# Edwards–Wohlfarth equation of state of a very weak itinerant ferromagnet

## Premises and conventions

- One band, with $D(E)$ states per unit energy, per spin and per formula unit. $D$ is smooth near the Fermi energy $E_F$ of the unpolarised metal at $T=0$.
- The electron number $n=n_\uparrow+n_\downarrow$ per formula unit is fixed. The polarisation is $m=n_\uparrow-n_\downarrow$, where $\uparrow$ has its moment along the field.
- Each electron carries a spin moment $\mu_B$; orbital moments are left out. With volume $\Omega$ per formula unit, $M=\mu_B m/\Omega$.
- The interaction is treated in mean field: $U n_\uparrow n_\downarrow=\tfrac U4(n^2-m^2)$, with $U$ independent of $T$.
- SI units. $H\ge 0$ is the internal field, and the sample is a single domain, uniformly magnetised.
- Very weak ferromagnetism means $0<\delta\ll1$, where
$$\delta\equiv U D_0-1,\qquad D_0\equiv D(E_F).$$

Abbreviate $a_1=D'(E_F)/D_0$ and $a_2=D''(E_F)/D_0$. The further premise is $a_1^2>a_2$.

## Step 1: stationarity

Let $f_0(\nu,T)$ be the Helmholtz free energy of one spin band holding $\nu$ electrons. The free energy per formula unit is
$$F=f_0\!\left(\tfrac{n+m}2,T\right)+f_0\!\left(\tfrac{n-m}2,T\right)+\tfrac U4(n^2-m^2)-\mu_0\mu_B H m .$$
Since $\partial f_0/\partial\nu=\mu(\nu,T)$, the condition $\partial F/\partial m=0$ reads
$$\mu\!\left(\tfrac{n+m}2,T\right)-\mu\!\left(\tfrac{n-m}2,T\right)=Um+2\mu_0\mu_BH. \tag{1}$$
The left side is odd in $m$. Its Taylor series is
$$m\,\mu'+\tfrac1{24}m^3\mu'''+O(m^5),\tag{2}$$
with primes on $\mu$ denoting $\partial/\partial\nu$ at $\nu=n/2$. The factor is $2\cdot(1/2)^3/3!=1/24$.

## Step 2: cubic coefficient at $T=0$

At $T=0$, $\mu=e(\nu)$ with $\nu=\int^{e}D\,dE$. Hence $d/d\nu=D^{-1}\,d/de$, and in succession
$$e'=\frac1D,\qquad e''=-\frac{D'}{D^3},\qquad e'''=\frac{3D'^2-DD''}{D^5}.$$
At $\nu=n/2$ this gives $e'''=(3a_1^2-a_2)/D_0^3$.

## Step 3: linear coefficient to order $T^2$

The Sommerfeld expansion gives
$$\nu=\int^{\mu}D\,dE+\frac{\pi^2}6(k_BT)^2D'(\mu)+O(T^4).$$
Insert $\mu=e(\nu)+\Delta\mu$ at fixed $\nu$. To order $T^2$, $D\,\Delta\mu+\frac{\pi^2}{6}(k_BT)^2D'=0$, so
$$\mu(\nu,T)=e(\nu)-\frac{\pi^2}6(k_BT)^2\frac{D'(e)}{D(e)}+O(T^4).$$
Differentiate, again with $d/d\nu=D^{-1}d/de$:
$$\mu'=\frac1{D_0}\left[1+\frac{\pi^2}6(k_BT)^2(a_1^2-a_2)\right]+O(T^4).$$

## Step 4: the expanded free energy

Define
$$\alpha=\frac{\pi^2k_B^2}6(a_1^2-a_2),\qquad \beta=\frac{3a_1^2-a_2}{24D_0^2}.$$
The premise $a_1^2>a_2$ makes $\alpha>0$. Then $\beta>0$ too, because $3a_1^2-a_2\ge a_1^2-a_2$.

Multiply (1) by $D_0$ and use $UD_0=1+\delta$:
$$(-\delta+\alpha T^2)\,m+\beta m^3=2\mu_0\mu_BD_0H. \tag{3}$$

**Order counting.** Take $m^2$ and $T^2$ of order $\delta$, and $H$ of order $\delta^{3/2}$. Every term in (3) is then of order $\delta^{3/2}$. The dropped terms, in $mT^4$, $m^3T^2$ and $m^5$, are of order $\delta^{5/2}$. This is why the $T$ dependence of the quartic coefficient drops out while that of the quadratic one stays.

Equation (3) is the stationarity condition of
$$F=F(m{=}0)+\frac{-\delta+\alpha T^2}{4D_0}m^2+\frac{\beta}{8D_0}m^4-\mu_0\mu_BHm.$$

## Step 5: three measurable constants

**Spontaneous moment.** At $T=0$, $H\to0^+$, the nonzero root of (3) is
$$m_0^2=\frac\delta\beta,\qquad M_0=\frac{\mu_Bm_0}\Omega .$$

**Curie temperature.** The quadratic coefficient changes sign at
$$T_c^2=\frac\delta\alpha .$$

**Susceptibility.** Let $\chi_0=dM/dH$ at $T=0$, $H\to0^+$. Differentiating (3) at $m_0$ gives $(-\delta+3\beta m_0^2)\,dm/dH=2\delta\,dm/dH=2\mu_0\mu_BD_0$, so
$$\chi_0=\frac{\mu_0\mu_B^2D_0}{\Omega\,\delta}.$$
This is the quantity called the high-field susceptibility at $T=0$; it is the slope of the single-domain magnetisation curve at its start, not a limit $H\to\infty$.

**A constraint.** Eliminating $\delta$ between $m_0$ and $T_c$,
$$(k_BT_c)^2=\frac{m_0^2}{4\pi^2D_0^2}\,\frac{3a_1^2-a_2}{a_1^2-a_2}\;\ge\;\frac{m_0^2}{4\pi^2D_0^2},$$
with equality when $a_1=0$. In this model $m_0$, $D_0$ and $T_c$ cannot all be chosen freely.

## Step 6: equation of state

Divide (3) by $\delta m$:
$$-1+\frac{T^2}{T_c^2}+\frac{m^2}{m_0^2}=\frac{2\mu_0\mu_BD_0H}{\delta m}=\frac{2\chi_0H}{M}.$$
The last equality uses $\chi_0$ from Step 5 and $m=\Omega M/\mu_B$. Therefore
$$\boxed{\,M(H,T)^2=M_0^2\left[1-\left(\frac T{T_c}\right)^2+2\chi_0\frac{H}{M(H,T)}\right]\,}\tag{4}$$

**Choice of root.** Put $x=M/M_0$, $t=T/T_c$, $h=2\chi_0H/M_0$. Then (4) is
$$x^3-(1-t^2)x=h,\tag{5}$$
and $F-F(m{=}0)$ is a positive constant times $\varphi=\tfrac14x^4-\tfrac12(1-t^2)x^2-hx$. For $h>0$:

- $\varphi(-x)>\varphi(x)$ when $x>0$, so the minimum does not lie at negative $x$.
- $\varphi'(0)=-h<0$ and $\varphi\to\infty$ for large $x$, so a minimum exists at some $x>0$.
- For $x>0$, (5) reads $x^2-(1-t^2)=h/x$. The left side rises and the right side falls, so this root is unique.

The equilibrium state is thus the positive root of (5).

## Step 7: consequences

**Arrott plot.** With $M^2$ plotted against $H/M$, (4) gives for each $T$ a straight line of slope $2\chi_0M_0^2$ and intercept $M_0^2(1-t^2)$. The slope does not contain $T$, so the isotherms are parallel. The line for $T=T_c$ passes through the origin.

**Zero field, $T<T_c$.** $M=M_0\sqrt{1-t^2}$. Differentiating (5) there gives $dh/dx=2(1-t^2)$, hence $dM/dH=\chi_0/(1-t^2)$.

**Zero field, $T>T_c$.** $M\to0$ in (4) gives $M/H=2\chi_0/(t^2-1)$.

## Numerical illustration

Take a model metal with an assumed moment $m_0=$ 0.17 per formula unit, in units of $\mu_B$, and an assumed volume $\Omega=$ 50 Å$^3$. Its assumed band is half filled and holds one state per spin:
$$D(E)=\frac{3}{4w}\left(1-\frac{E^2}{w^2}\right),\quad |E|<w,\qquad E_F=0,$$
with assumed half-width $w=$ 0.3 eV. Then $D_0=3/(4w)=$ 2.50 eV$^{-1}$, $a_1=0$ and $a_2=-2/w^2$.

**Constants.**

| Quantity | Formula | Value |
|---|---|---|
| $\delta$ | $\beta m_0^2$ | 0.00428 |
| $T_c$ | $\sqrt{\delta/\alpha}$ | 126 K |
| $M_0$ | $\mu_Bm_0/\Omega$ | 3.15 × 10⁴ A/m |
| $\chi_0$ | $\mu_0\mu_B^2D_0/(\Omega\delta)$ | 0.00788 |
| Arrott slope | $2\chi_0M_0^2$ | 1.57 × 10⁷ A$^2$/m$^2$ |

**One state point.** Let $T=$ 100 K and $\mu_0H=$ 1 T. Then $t=$ 0.796 and $h=$ 0.398. The positive root of (5) is $x=$ 0.899, so the moment is 0.153 $\mu_B$ per formula unit. At the same temperature and $H\to0^+$ it is 0.103 $\mu_B$.

**Check against the unexpanded equation.** Since $D$ is even and the band is half filled, the two chemical potentials are opposite: $\mu_\uparrow=-\mu_\downarrow=yw$. For a quadratic $D$ the Sommerfeld series ends at $T^2$, apart from band-edge terms exponentially small in $(w-|\mu_\uparrow|)/k_BT$. Hence
$$m=\frac32\,y\left[1-\frac{y^2}3-\frac{\pi^2}3\left(\frac{k_BT}w\right)^2\right],\qquad 2yw=Um+2\mu_0\mu_BH,$$
with $U=(1+\delta)/D_0$. Solving this pair at the same $T$ and $H$ gives 0.151 $\mu_B$ per formula unit, which agrees with the value from (4) to within 2 per cent.

$H/M$ is varied in this Arrott plot of the model metal, with $m_0$, $\Omega$ and $w$ held fixed and $T=$ 50 K, 100 K and $T_c$. The isotherms of (4) are parallel straight lines, and the one for $T_c$ passes through the origin. At 100 K the unexpanded equation gives a slightly lower curve, which falls further below the straight line as $H/M$ grows.

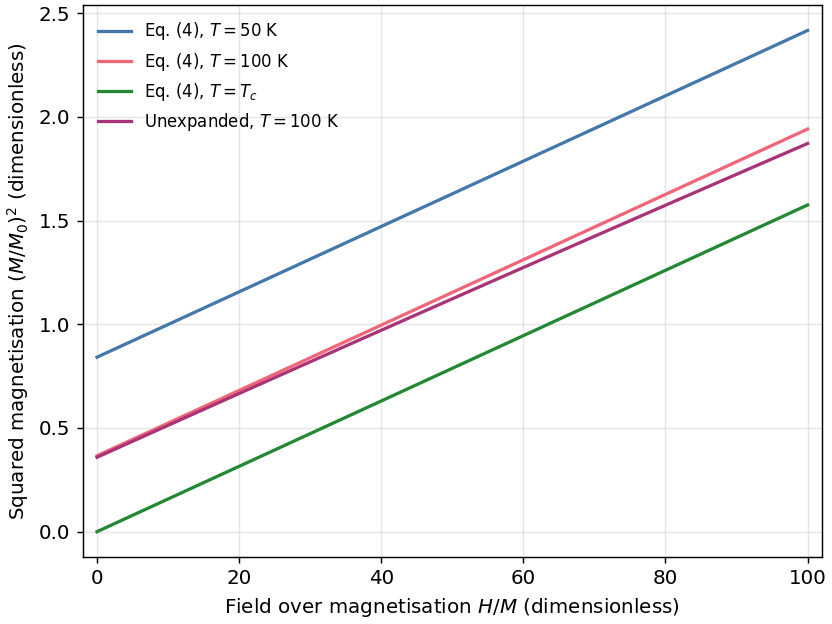

